# Allocating measurements among lots, wafers and sites

## Model and conventions

A sampling plan $(a,b,n)$ takes $a$ lots, $b$ wafers from each lot and $n$ sites on each wafer, with one reading per site. The reading at site $k$ of wafer $j$ in lot $i$ is

$$y_{ijk}=\mu+L_i+W_{ij}+E_{ijk}.$$

The aim is to estimate the process mean $\mu$ by the grand mean $\bar y$ of all $abn$ readings. The problems below rest on four premises.

1. The lot effects $L_i$, wafer effects $W_{ij}$ and site terms $E_{ijk}$ have zero mean and are all mutually uncorrelated. Their variances $\sigma_L^2$, $\sigma_W^2$ and $\sigma_E^2$ are positive, finite and the same throughout. The site term includes the measurement error.
2. Lots, wafers and sites are drawn from unlimited populations, so no finite-population correction enters.
3. The plan is balanced: every lot supplies the same number of wafers and every wafer the same number of sites.
4. Each lot entered costs $c_L$, each wafer costs a further $c_W$ and each site a further $c_S$, all positive. The total cost is

$$C=a\,c_L+ab\,c_W+abn\,c_S. \tag{1}$$

The symbols $\sigma_L$, $\sigma_W$ and $\sigma_E$ denote the positive square roots of the variances. In Problems 3 to 6 the counts $a$, $b$ and $n$ are treated as positive real numbers. Problem 7 restores whole numbers.

## Problem 1. The variance of the grand mean

Find the variance $V$ of $\bar y$. Compare it with the variance of the mean of $abn$ uncorrelated readings that have the same individual variance.

**Solution.** Each lot effect occurs in $bn$ readings, each wafer effect in $n$ readings and each site term in one. Hence

$$\bar y=\mu+\frac1a\sum_i L_i+\frac1{ab}\sum_{i,j}W_{ij}+\frac1{abn}\sum_{i,j,k}E_{ijk}.$$

All effects have zero mean, so $\bar y$ is unbiased. The variances of uncorrelated terms add, and the mean of $m$ uncorrelated terms of variance $v$ has variance $v/m$. Therefore

$$V=\frac{\sigma_L^2}{a}+\frac{\sigma_W^2}{ab}+\frac{\sigma_E^2}{abn}. \tag{2}$$

Each component is divided by the total number of units sampled at its own level. At fixed $a$, no increase of $b$ or $n$ brings $V$ below $\sigma_L^2/a$.

A single reading has variance $\sigma_L^2+\sigma_W^2+\sigma_E^2$. Subtracting the variance of a mean of $abn$ uncorrelated readings gives

$$V-\frac{\sigma_L^2+\sigma_W^2+\sigma_E^2}{abn}=\frac{(bn-1)\sigma_L^2+(n-1)\sigma_W^2}{abn}.$$

The difference is positive as soon as $b$ or $n$ exceeds 1. Treating nested readings as uncorrelated then understates the variance of their mean.

## Problem 2. The components from a pilot study

A pilot study has $a_0$ lots, $b_0$ wafers per lot and $n_0$ sites per wafer, each count at least 2. With wafer means $\bar y_{ij}$ and lot means $\bar y_i$, define the mean squares

$$M_E=\frac{\sum_{i,j,k}(y_{ijk}-\bar y_{ij})^2}{a_0b_0(n_0-1)},\qquad M_W=\frac{n_0\sum_{i,j}(\bar y_{ij}-\bar y_i)^2}{a_0(b_0-1)},\qquad M_L=\frac{b_0n_0\sum_i(\bar y_i-\bar y)^2}{a_0-1}.$$

Construct unbiased estimates of the three variances.

**Solution.** Take $m$ uncorrelated variables $z_p$ with common mean $\nu$ and variance $v$. The identity

$$\sum_p(z_p-\bar z)^2=\sum_p(z_p-\nu)^2-m(\bar z-\nu)^2$$

shows that the sum on the left has expectation $mv-v=(m-1)v$. We apply this at each level.

- Within a wafer, the lot and wafer effects cancel from the deviations, and $v=\sigma_E^2$.
- Among the wafer means of a lot, the lot effect cancels, and $v=\sigma_W^2+\sigma_E^2/n_0$.
- Among the lot means, $v=\sigma_L^2+\sigma_W^2/b_0+\sigma_E^2/(b_0n_0)$.

Writing $\langle\cdot\rangle$ for the expectation, we obtain

$$\langle M_E\rangle=\sigma_E^2,\qquad \langle M_W\rangle=\sigma_E^2+n_0\sigma_W^2,\qquad \langle M_L\rangle=\sigma_E^2+n_0\sigma_W^2+b_0n_0\sigma_L^2.$$

Successive differences isolate the components:

$$\hat\sigma_E^2=M_E,\qquad \hat\sigma_W^2=\frac{M_W-M_E}{n_0},\qquad \hat\sigma_L^2=\frac{M_L-M_W}{b_0n_0}. \tag{3}$$

These estimates are unbiased. They are all positive, as premise 1 requires of the variances, when $M_L>M_W>M_E>0$.

## Problem 3. Two planning tasks, one function

One task is to minimize $V$ at a given budget $C$. Another is to minimize $C$ at a given target variance $V_0$. Show that both lead to the same $b$ and $n$.

**Solution.** Define the variance of one lot mean and the cost of one sampled lot,

$$G=\sigma_L^2+\frac{\sigma_W^2}{b}+\frac{\sigma_E^2}{bn},\qquad K=c_L+b\,c_W+bn\,c_S.$$

Equations (1) and (2) become $C=aK$ and $V=G/a$. The number of lots cancels from their product:

$$CV=GK\equiv P(b,n). \tag{4}$$

At a given budget, $a=C/K$ and $V=P/C$. At a given target, $a=G/V_0$ and $C=P/V_0$. Both tasks are solved by minimizing $P$. The best $b$ and $n$ are thus independent of the budget and of the target, which serve to fix $a$.

## Problem 4. The best number of sites at a given number of wafers

(a) For positive constants $\alpha,\beta,\gamma,\delta$, minimize $(\alpha+\beta/x)(\gamma+\delta x)$ over $x>0$.

(b) Use the result to minimize $P$ over $n$ at fixed $b$.

**Solution.** (a) The product expands to $\alpha\gamma+\beta\delta+\alpha\delta x+\beta\gamma/x$. Adding and subtracting $2\sqrt{\alpha\beta\gamma\delta}$ completes two squares:

$$\left(\alpha+\frac{\beta}{x}\right)(\gamma+\delta x)=\left(\sqrt{\alpha\gamma}+\sqrt{\beta\delta}\right)^2+\left(\sqrt{\alpha\delta x}-\sqrt{\frac{\beta\gamma}{x}}\right)^2. \tag{5}$$

The first square does not depend on $x$. It is the minimum, reached where the second square vanishes, at

$$x_0=\sqrt{\frac{\beta\gamma}{\alpha\delta}}.$$

The derivative of the product is $\alpha\delta\,(1-x_0^2/x^2)$. The product therefore falls for $x<x_0$ and rises for $x>x_0$.

(b) Collect the lot and wafer terms in

$$A=\sigma_L^2+\frac{\sigma_W^2}{b},\qquad B=c_L+b\,c_W.$$

Then $P=\left[A+\sigma_E^2/(bn)\right](B+bn\,c_S)$. This has the form (5) with $x=n$, $\alpha=A$, $\beta=\sigma_E^2/b$, $\gamma=B$ and $\delta=b\,c_S$. The best number of sites $n_c$ and the resulting minimum $Q$ are

$$n_c(b)=\frac{\sigma_E}{b}\sqrt{\frac{B}{A\,c_S}},\qquad Q(b)=\left(\sqrt{AB}+\sigma_E\sqrt{c_S}\right)^2. \tag{6}$$

Every plan with $b$ wafers per lot obeys $P\ge Q(b)$.

## Problem 5. The optimal allocation

Minimize $P$ over both $b$ and $n$. Find the number of lots for a budget $C$, and the share of that budget spent at each level.

**Solution.** $Q$ increases with $AB$, and $AB=(\sigma_L^2+\sigma_W^2/b)(c_L+b\,c_W)$ has the form (5) with $x=b$. Its minimum is $(\sigma_L\sqrt{c_L}+\sigma_W\sqrt{c_W})^2$, reached at $b^*=(\sigma_W/\sigma_L)\sqrt{c_L/c_W}$. At this point

$$A=\frac{\sigma_L}{\sqrt{c_L}}\left(\sigma_L\sqrt{c_L}+\sigma_W\sqrt{c_W}\right),\qquad B=\frac{\sqrt{c_L}}{\sigma_L}\left(\sigma_L\sqrt{c_L}+\sigma_W\sqrt{c_W}\right),$$

so that $B/A=c_L/\sigma_L^2$. Inserting this ratio and $b^*$ in (6) gives $n^*=n_c(b^*)$. The optimum is

$$\boxed{\,b^*=\sqrt{\frac{c_L\,\sigma_W^2}{c_W\,\sigma_L^2}},\qquad n^*=\sqrt{\frac{c_W\,\sigma_E^2}{c_S\,\sigma_W^2}}\,} \tag{7}$$

and the least product of cost and variance is

$$\boxed{\,(CV)_{\min}=S^2,\qquad S=\sigma_L\sqrt{c_L}+\sigma_W\sqrt{c_W}+\sigma_E\sqrt{c_S}\,}. \tag{8}$$

Each of the two minimizations has a single global minimum, so (7) is the unique global optimum over positive real $b$ and $n$. Each count compares two adjacent levels: $b^*$ contains neither $\sigma_E$ nor $c_S$, and $n^*$ contains neither $\sigma_L$ nor $c_L$.

At the optimum the cost per lot is $K=S\sqrt{c_L}/\sigma_L$. With $a^*=C/K$, the total numbers of lots, wafers and sites are

$$a^*=\frac CS\frac{\sigma_L}{\sqrt{c_L}},\qquad a^*b^*=\frac CS\frac{\sigma_W}{\sqrt{c_W}},\qquad a^*b^*n^*=\frac CS\frac{\sigma_E}{\sqrt{c_S}}.$$

Multiplying each total by its unit cost and dividing by $C$ gives the budget shares

$$w_1=\frac{\sigma_L\sqrt{c_L}}{S},\qquad w_2=\frac{\sigma_W\sqrt{c_W}}{S},\qquad w_3=\frac{\sigma_E\sqrt{c_S}}{S}, \tag{9}$$

which sum to 1. Inserting the same totals in (2) gives the three terms $w_1S^2/C$, $w_2S^2/C$ and $w_3S^2/C$. At the optimum, each level takes the same share of the cost as it contributes to the variance.

## Problem 6. The price of missing the optimum

(a) Express $P/S^2$ for an arbitrary plan through the ratios $r_1=1$, $r_2=b/b^*$ and $r_3=bn/(b^*n^*)$.

(b) Bound $P/S^2$ in terms of the spread $\rho=r_+/r_-$, where $r_+$ and $r_-$ are the largest and smallest of the three ratios.

(c) Bound the loss when each variance used for planning is wrong by at most a factor $f\ge1$ in either direction, the costs being known.

**Solution.** (a) At the optimum the three terms of $K$ stand in the proportions $w_1:w_2:w_3$, and so do the three terms of $G$. Moving to another plan multiplies term $\ell$ of $K$ by $r_\ell$ and divides term $\ell$ of $G$ by $r_\ell$. Hence

$$\frac{P}{S^2}=XY,\qquad X=\sum_{\ell=1}^3 w_\ell r_\ell,\qquad Y=\sum_{\ell=1}^3\frac{w_\ell}{r_\ell}. \tag{10}$$

(b) Each ratio satisfies $(r_\ell-r_-)(r_+-r_\ell)\ge0$. Division by $r_\ell$ turns this into $r_\ell+r_-r_+/r_\ell\le r_-+r_+$, and averaging with the weights $w_\ell$ gives $X+r_-r_+Y\le r_-+r_+$. By the inequality of the arithmetic and geometric means, the left side is at least $2\sqrt{r_-r_+XY}$. Squaring yields

$$\frac{P}{S^2}\le\frac{(1+\rho)^2}{4\rho}. \tag{11}$$

The right side equals $1/2+(\rho+1/\rho)/4$ and increases with $\rho$ for $\rho\ge1$.

(c) By Problem 5, the planned total at each level is proportional to the standard deviation used for that level. Up to a common factor, $r_\ell$ is then the ratio of the planning value to the true standard deviation, which lies between $f^{-1/2}$ and $f^{1/2}$. Thus $\rho\le f$. For $f=2$, equation (11) limits the product of cost and variance to $9/8$ of its true minimum.

If rounding the plan introduces a further spread $\rho_0$ relative to the planned optimum, the two sets of ratios multiply, and $\rho\le f\rho_0$.

## Problem 7. Whole numbers and lower limits

(a) Find the best whole number $n$ at fixed $b$, and a test that a whole-number pair $(b,n)$ minimizes $P$ among all such pairs.

(b) Find the best real-valued plan with $b\ge1$ and $n\ge1$ when (7) gives $b^*<1$ or $n^*<1$.

**Solution.** (a) Expanding $P$ as in Problem 4 shows that one more site per wafer changes it by

$$P(b,n+1)-P(b,n)=A\,b\,c_S\left[1-\frac{n_c^2}{n(n+1)}\right].$$

The bracket increases with $n$. The best whole number is therefore the smallest $n\ge1$ with

$$n(n+1)\ge n_c(b)^2. \tag{12}$$

By Problem 4(a), $Q(b)$ falls for $b<b^*$ and rises for $b>b^*$. Choose a whole number $b\ge1$ adjacent to $b^*$ and take $n$ from (12). If $P(b,n)$ lies below both $Q(b-1)$ and $Q(b+1)$, it lies below $Q$ at every other whole number of wafers, and the pair is the best one. For $b=1$ the comparison with $Q(2)$ suffices.

To meet a target $V_0$, round $G/V_0$ up to a whole number of lots. This rounding can change the ranking of pairs, but no plan that meets the target costs less than $S^2/V_0$. The gap to that bound limits any further saving.

(b) If $b^*<1$, then $Q$ rises over the whole range $b\ge1$. The best choice is $b=1$, and (6) gives

$$n_c(1)=\sqrt{\frac{(c_L+c_W)\,\sigma_E^2}{c_S\,(\sigma_L^2+\sigma_W^2)}}. \tag{13}$$

This is the constrained optimum provided that $n_c(1)\ge1$. With one wafer per lot, the lot and the wafer act as a single level whose costs and variances add.

If $n^*<1$, minimize over $b$ first. Equation (5) with $x=b$, $\beta=\sigma_W^2+\sigma_E^2/n$ and $\delta=c_W+n\,c_S$ gives the minimum $(\sigma_L\sqrt{c_L}+\sqrt{\beta\delta})^2$. The product $\beta\delta$ again has the form (5) and rises for $n>n^*$. The best choice is $n=1$, with

$$b=\sqrt{\frac{c_L\,(\sigma_W^2+\sigma_E^2)}{(c_W+c_S)\,\sigma_L^2}},$$

provided that this value is at least 1.

## Problem 8. Cross-sections of tungsten vias

In a model via process, the reading is the fill fraction: the percentage of a via's cross-sectional area occupied by tungsten. Differences are given in percentage points (pp). A site is one via. Sectioning destroys the via, so it yields one reading, and the sectioned wafer is scrapped.

A pilot study of 10 lots, 3 wafers per lot and 4 vias per wafer has the made-up mean squares $M_L$ = 9.0 pp², $M_W$ = 4.0 pp² and $M_E$ = 1.5 pp². The assumed costs, in an arbitrary cost unit, are:

- $c_L$ = 20 for holding and handling a lot;
- $c_W$ = 6 for preparing and scrapping a test wafer;
- $c_S$ = 1 for cutting and imaging one via.

All results below belong to this model. The target for the standard error $\sqrt V$ of the mean fill fraction is 0.25 pp.

(a) Estimate the components. Does it matter for the plan that a via cannot be measured twice?

(b) Find the real-valued optimum and the lowest cost that it allows.

(c) Give a whole-number plan and compare it with other plans.

(d) Bound the loss if each estimated variance is wrong by up to a factor of 2.

(e) Replan for product wafers, with the same variances and an assumed wafer cost of $c_W$ = 60.

**Solution.** (a) Equation (3) gives $\hat\sigma_L^2$ = 0.417 pp², $\hat\sigma_W^2$ = 0.625 pp² and $\hat\sigma_E^2$ = 1.50 pp². We use these as the planning variances.

Write the site term as the sum of a true via-to-via deviation and a measurement error, uncorrelated with each other, so that $\sigma_E^2=\sigma_{\rm via}^2+\sigma_{\rm meas}^2$. With one reading per via, both parts carry the same indices $ijk$ and enter every expected mean square through their sum. The mean squares cannot separate them. Equations (2), (7) and (8) contain the same sum, so the plan needs no separation.

(b) Equation (7) gives $b^*$ = 2.24 wafers per lot and $n^*$ = 3.79 vias per wafer. By (8), the least product of cost and variance is $S^2$ = 36.6 cost units times pp². Reaching the target costs at least $S^2/V_0$ = 585.3 units. By (9), lots take 47.7 % of this cost, wafers 32.0 % and vias 20.3 %.

(c) Take $b$ = 2, the whole number just below $b^*$. Equation (6) gives $n_c^2$ = 16.5, and rule (12) selects $n$ = 4. This pair has $P$ = 36.67. The bounds for one wafer fewer and one wafer more are $Q$ = 41.33 and $Q$ = 37.19. Both are larger, so the pair minimizes $P$ among all whole-number pairs.

The target requires $G/V_0$ = 14.7 lots, rounded up to 15. The plan is **15 lots, 2 test wafers per lot and 4 vias per wafer**. It costs 600 units, which is 2.5 % above the lower bound, and its standard error is 0.247 pp. Treating its 120 readings as uncorrelated would give the smaller, incorrect value 0.146 pp.

Each plan in the table uses the fewest lots with which it meets the target.

| Wafers per lot | Vias per wafer | $P/S^2$ | Lots | Vias in all | Cost |
|---|---|---|---|---|---|
| 2 | 4 | 1.002 | 15 | 120 | 600 |
| 1 | 1 | 1.876 | 41 | 41 | 1107 |
| 1 | 20 | 1.404 | 18 | 360 | 828 |
| 5 | 5 | 1.234 | 10 | 250 | 750 |

The second plan cuts the fewest vias and yet costs the most of the four, because each of its readings carries the cost of a lot and a wafer.

The number of wafers per lot $b$ is varied in the figure, which shows $P/S^2$ at the planning variances and test-wafer costs for each $n$ of the table, with the four plans marked as points. No curve falls below $Q(b)/S^2$, which has a shallow minimum of 1 at $b^*$ = 2.24. The curve for $n$ = 4 nearly reaches this minimum, whereas those for $n$ = 1 and $n$ = 20 stay well above it at every $b$.

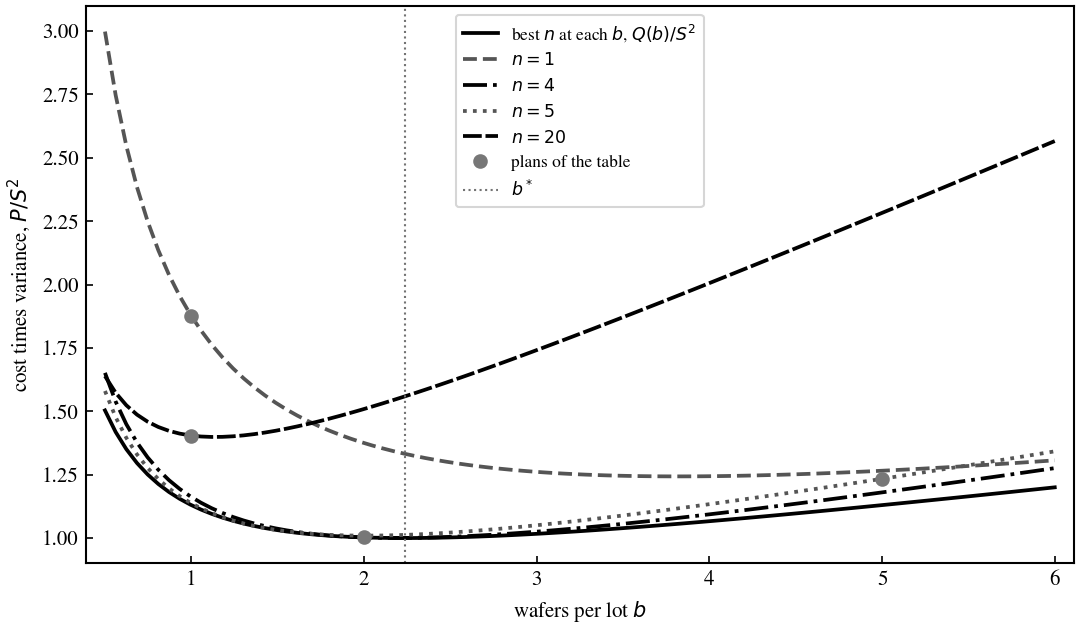

(d) Relative to the optimum of part (b), the rounded plan has the spread $\rho_0$ = 1.12. With $f$ = 2, the spread relative to the true optimum is at most 2.24. By (11), the plan's product of cost and variance exceeds the true minimum by at most 17.1 %. This bound concerns the allocation. The variance actually reached is given by (2) with the true components, and can differ from the planned one by up to the factor $f$.

(e) By (7), $b^*$ falls below 1 once $c_W$ exceeds $c_L\sigma_W^2/\sigma_L^2$ = 30 units. For the product wafers $b^*$ = 0.707, so Problem 7(b) applies and $b=1$. Equation (13) gives $n_c(1)$ = 10.7, and rule (12) selects $n$ = 11. This pair has $P$ = 107.2, below $Q(2)$ = 128.3, so it is the best whole-number pair.

The target requires $G/V_0$ = 18.8 lots. The plan becomes **19 lots, one product wafer per lot and 11 vias per wafer**, with a standard error of 0.249 pp. It costs 1729 units, against the lower bound $Q(1)/V_0$ = 1715 units for plans with at least one wafer per lot.

Carrying the plan of part (c) over to product wafers would cost 2220 units. Replanning meets the same target with 19 scrapped wafers instead of 30 and lowers the cost by 22 %.